## Question

I push a blade between two bonded silicon wafers of equal thickness, 725 µm each, and image the pair in infrared light of wavelength 1100 nm. Measured from the crack tip, four consecutive dark fringes lie at 7.54, 8.27, 8.94 and 9.57 mm, each read to within ±0.005 mm. Can I get the bond energy from these distances without the blade thickness or the total crack length?

## Answer

Yes, given the wafer thickness $d$, the wavelength $\lambda$ and the elastic modulus $E'$. Near the tip the squared fringe distances are equally spaced, and

$$G=\frac{E'd^3\lambda^2}{48\,S^2},\qquad S=x_{m+1}^2-x_m^2 .$$

The problems below build this up and then apply it to your readings.

**Conventions and premises.**

- $x$ runs from the crack tip ($x=0$) to the blade contact ($x=L$), and fringes are counted outward.
- Forces, moments and energies are taken per unit width along a straight crack front.
- Each wafer arm is a slender elastic beam with small slopes. It is held rigidly at the tip, with zero deflection and zero slope there, and shear deformation is left out.
- "Near the tip" means $d\ll x\ll L$.
- $G$ is the energy per unit area of bonded interface. Shared between the two new surfaces, it gives $\gamma=G/2$ for each.
- The crack is at rest at the threshold of growth, so its energy release rate equals the bond energy.

### Problem 1: What shape does the gap have?

The blade pushes each arm outward with force $P$ at $x=L$. Find the gap $g(x)$ between the arms.

**Solution.** A layer at height $z$ from the mid-plane of an arm carries the bending stress $E'z\,w''$, where $w$ is the outward deflection. The bending stiffness is therefore

$$B=\int_{-d/2}^{d/2}E'z^2\,dz=\frac{E'd^3}{12}.$$

The bending moment at $x$ is $P(L-x)$, so $Bw''=P(L-x)$. Two integrations with $w(0)=w'(0)=0$ give

$$w(x)=\frac{P}{B}\left(\frac{Lx^2}{2}-\frac{x^3}{6}\right).$$

Both arms open equally, so $g=2w$:

$$g(x)=\kappa x^2\left(1-\frac{x}{3L}\right),\qquad \kappa=\frac{PL}{B}.$$

For $x\ll L$ the gap is the parabola $g=\kappa x^2$. Its coefficient $\kappa$ equals the curvature $w''(0)$ of one arm at the tip.

### Problem 2: How does the tip curvature give the bond energy?

Express the energy release rate through $B$ and $\kappa$.

**Solution.** Let $D=g(L)$ be the opening at the blade. From Problem 1,

$$D=\frac{2PL^3}{3B},\qquad \kappa=\frac{3D}{2L^2}.$$

The elastic energy of the two arms together is

$$U=2\int_0^L\frac{B\,(w'')^2}{2}\,dx=\frac{P^2L^3}{3B}=\frac{3BD^2}{4L^3}.$$

When the crack advances at fixed $D$, the blade force does no work, and the released energy comes from the arms:

$$G=-\left.\frac{\partial U}{\partial L}\right|_D=\frac{9BD^2}{4L^4}=B\kappa^2=\frac{E'd^3\kappa^2}{12}.$$

The opening and the crack length enter through the combination $D/L^2$, which $\kappa$ already contains. A measurement of $\kappa$ therefore replaces both.

### Problem 3: How do the fringes give the curvature?

Light crosses the pair at normal incidence, and the gap has refractive index 1. Relate $\kappa$ to $S$ and obtain the bond energy.

**Solution.** One round trip across the gap adds a path $2g$, hence a phase

$$\delta=\frac{2\pi}{\lambda}\,2g=\frac{4\pi g}{\lambda},$$

where $\lambda$ is the vacuum wavelength. Wafers of uniform thickness and the reflections at their faces add constant phases, which cancel between fringes of the same kind. From one dark fringe to the next, $\delta$ grows by $2\pi$, so

$$g(x_{m+1})-g(x_m)=\frac{\lambda}{2}.$$

With $g=\kappa x^2$ this becomes $\kappa S=\lambda/2$. Thus $S$ is the same for each neighbouring pair, and

$$\kappa=\frac{\lambda}{2S}.$$

Inserting this into Problem 2 gives

$$G=\frac{E'd^3}{12}\,\frac{\lambda^2}{4S^2}=\frac{E'd^3\lambda^2}{48\,S^2}.$$

The number of fringes between the tip and the first one you read is not needed.

### Problem 4: What does a finite crack length change?

Fringes at $x=a$ and $x=b>a$ are $n$ orders apart, and $\bar S=(b^2-a^2)/n$ is used in place of $S$. Find the effect of the cubic term in the gap.

**Solution.** The gap difference is $n\lambda/2$. Dividing it by $b^2-a^2$ and using Problem 1,

$$\frac{\lambda}{2\bar S}=\frac{g(b)-g(a)}{b^2-a^2}=\kappa(1-\varepsilon),\qquad
\varepsilon=\frac{a^2+ab+b^2}{3L(a+b)}.$$

The formula of Problem 3 then returns

$$G_{\text{fringe}}=G\,(1-\varepsilon)^2 .$$

Since $0<\varepsilon<1$ for fringes between tip and blade, the fringe value lies below $G$. It tends to $G$ as $a/L$ and $b/L$ tend to zero.

### Problem 5: Which modulus belongs in the formula?

Take (001) silicon wafers with the crack running along [110]. The arms are wide enough that strain along the crack front vanishes, and their faces are free of normal stress. Find $E'$ from the cubic elastic constants.

**Solution.** Let $e$ be the strain along [110] and $q$ the strain through the thickness. In the cube axes,

$$\varepsilon_{xx}=\varepsilon_{yy}=\frac e2,\qquad \gamma_{xy}=2\varepsilon_{xy}=e,\qquad \varepsilon_{zz}=q .$$

The strain along $[1\bar10]$ is $e/2-e/2=0$, as required. The elastic energy density is

$$u=\frac{C_{11}+C_{12}+2C_{44}}{4}\,e^2+C_{12}\,e\,q+\frac{C_{11}}{2}\,q^2 .$$

Zero normal stress on the faces means $\partial u/\partial q=0$, so $q=-C_{12}e/C_{11}$. Then $u=E'e^2/2$ with

$$E'=\frac{C_{11}+C_{12}+2C_{44}}{2}-\frac{C_{12}^2}{C_{11}} .$$

The compiled values (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $E'$ = 169.6 GPa.

### Problem 6: What is the bond energy of your pair?

Use the four readings, the thickness 725 µm and the wavelength 1100 nm. Then estimate the finite-length correction for a crack length of 80 mm, a value set for this check.

**Solution.** First, the light. The photon energy $hc/\lambda$ is 1.127 eV, above the compiled silicon band gap of 1.12 eV (300 K; Wing 2021). Absorption is therefore allowed by energy, and it is a premise here that enough light crosses the pair to show the fringes.

Next, the squared distances:

| Neighbouring fringes | $x_{m+1}^2-x_m^2$ (mm²) |
|---|---|
| first and second | 11.54 |
| second and third | 11.53 |
| third and fourth | 11.66 |

The largest and smallest spacings differ by 0.13 mm². Position errors of ±0.005 mm can shift the first spacing by as much as 0.16 mm², which is more. The readings are thus compatible with a constant $S$.

The average over the three intervals follows from the outer fringes:

$$\bar S=\frac{x_4^2-x_1^2}{3},$$

where the subscripts number your readings. It equals 11.58 mm², and the tip curvature $\lambda/(2\bar S)$ is 0.0475 m⁻¹. With the modulus from Problem 5,

$$G_{\text{fringe}}=\frac{E'd^3\lambda^2}{48\,\bar S^2}$$

gives **12.2 mJ/m²**. Neither the blade thickness nor the crack length entered.

Now the check on $d\ll x\ll L$. At the innermost fringe $d/x$ is 0.096, and at the outermost fringe $x/L$ is 0.12. Problem 4 gives $\varepsilon$ = 0.054, so the fringe value lies 10 % below the value with the cubic term included. Dividing by $(1-\varepsilon)^2$ yields 13.6 mJ/m² within the same beam model.

The bond energy obtained from your outer fringes is plotted against the crack length $L$, with and without the cubic term, for fixed fringe positions, $d$ = 725 µm, $\lambda$ = 1100 nm and $E'$ = 169.6 GPa. The fringe formula gives the same value at every $L$, while the value with the cubic term lies above it and approaches it as the crack gets longer.

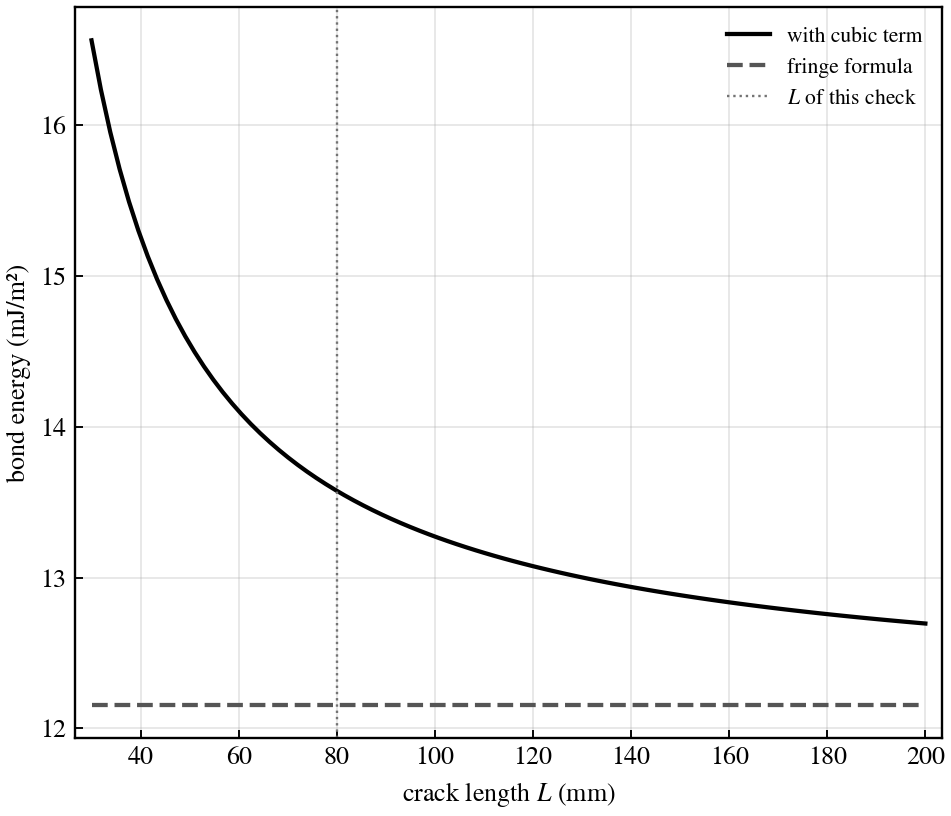

